Reading pair interactions from ordering energies of Ni–Cr

Model the interior of a Ni–Cr resistor film on a chip as an infinite fcc lattice with Cr fraction x = 1/3. Sites lie at (a/2)(i, j, l), with i + j + l even. Three ordered arrangements place Cr wherever the plane number n is a multiple of 3, and Ni elsewhere.

The data, made for this exercise, are band grand potentials per atom at zero temperature and common Fermi energy E_F, relative to the coherent-potential (CPA) medium:

P, n = i + j: −18.5 meV
Q, n = l: −6.7 meV
S, n = (i + j + l)/2: 22.3 meV

Each has an independent standard error s = 0.2 meV, rounding included. Find the pair interactions V₁, V₂, V₃ of the first three neighbour shells; those of farther shells are assumed zero.

**Step 1. What is a pair interaction?**

Let disorder enter through site levels alone. Let v_i be the site level minus the CPA self-energy, G the medium's Green function at E + i0, F its site-diagonal block and G′ the rest. Relative to the medium, the grand potential changes by

(1/π) Im ∫^{E_F} Tr ln(1 − vG) dE.

With t_i = (1 − v_iF)⁻¹v_i,

Tr ln(1 − vG) = Σ_i Tr ln(1 − v_iF) + Tr ln(1 − tG′).

At fixed composition the first sum is the same for every arrangement and belongs to the CPA reference.

*Predict: at which order in t does the second term begin?*

Second, since G′ has no site-diagonal part. The CPA condition x t_Cr + (1 − x) t_Ni = 0 gives t_i = δc_i Δt, where Δt = t_Cr − t_Ni and δc_i is 1 − x on Cr, −x on Ni. Keeping second order,

E_ord = ½ Σ_{i≠j} V_ij δc_i δc_j,
V_ij = −(1/π) Im ∫^{E_F} Tr[Δt G_ij Δt G_ji] dE,

with the contributions of both spins added.

*Predict: which pairs does V > 0 favour?*

Replacing one Cr–Cr and one Ni–Ni pair by two Cr–Ni pairs changes the energy by −V. Unlike pairs win.

**Step 2. Predict the data from V**

All three arrangements have δc = (2/3) cos(2πn/3). Averaging over sites, a neighbour m planes away contributes (2/9) cos(2πm/3). Summing over each shell and halving gives

9E_P = −3V₁ + 6V₃
9E_Q = 3V₂ − 12V₃
9E_S = 3V₁ − 3V₂ − 3V₃.

*Predict: what happens if you add the three lines?*

V₁ and V₂ cancel. Hence

V₃ = −(E_P + E_Q + E_S) = 2.9 meV
V₁ = 2V₃ − 3E_P = 61.3 meV
V₂ = 4V₃ + 3E_Q = -8.5 meV.

The model favours unlike first and third neighbours and like second neighbours.

**Step 3. Carry the errors through**

In terms of the data,

V₁ = −5E_P − 2E_Q − 2E_S
V₂ = −4E_P − E_Q − 4E_S.

*Predict: which interactions are least certain?*

Adding squared coefficients gives standard errors √33 s = 1.1 meV for both V₁ and V₂, and √3 s = 0.35 meV for V₃. All three signs stand by more than three standard errors.

Now let the CPA reference be wrong, adding the same offset d to all three data. The coefficients add up, shifting V₁ and V₂ by −9d and V₃ by −3d. An offset of 0.94 meV would produce the inferred V₂ from a true value of zero. The difference V₁ − V₂ = 69.8 meV is immune to d, and its standard error is √6 s = 0.49 meV.

The lines for V₁ and V₂ run parallel when the three interactions are recalculated after subtracting a common offset d from the given E_P, E_Q and E_S. V₁ stays positive throughout the plotted range, whereas V₂ changes sign at d = 0.94 meV and V₃ at d = −0.97 meV.

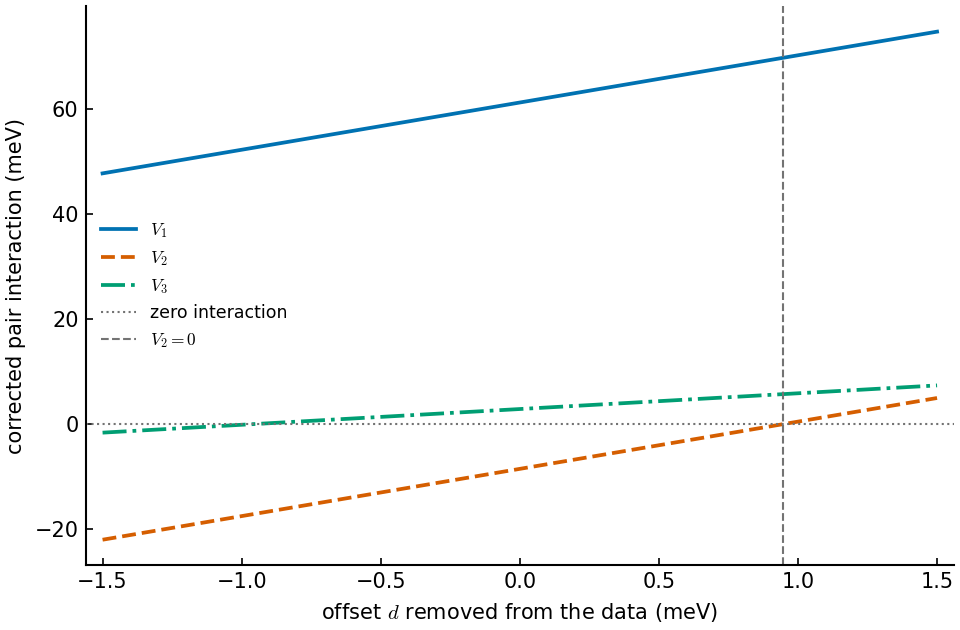

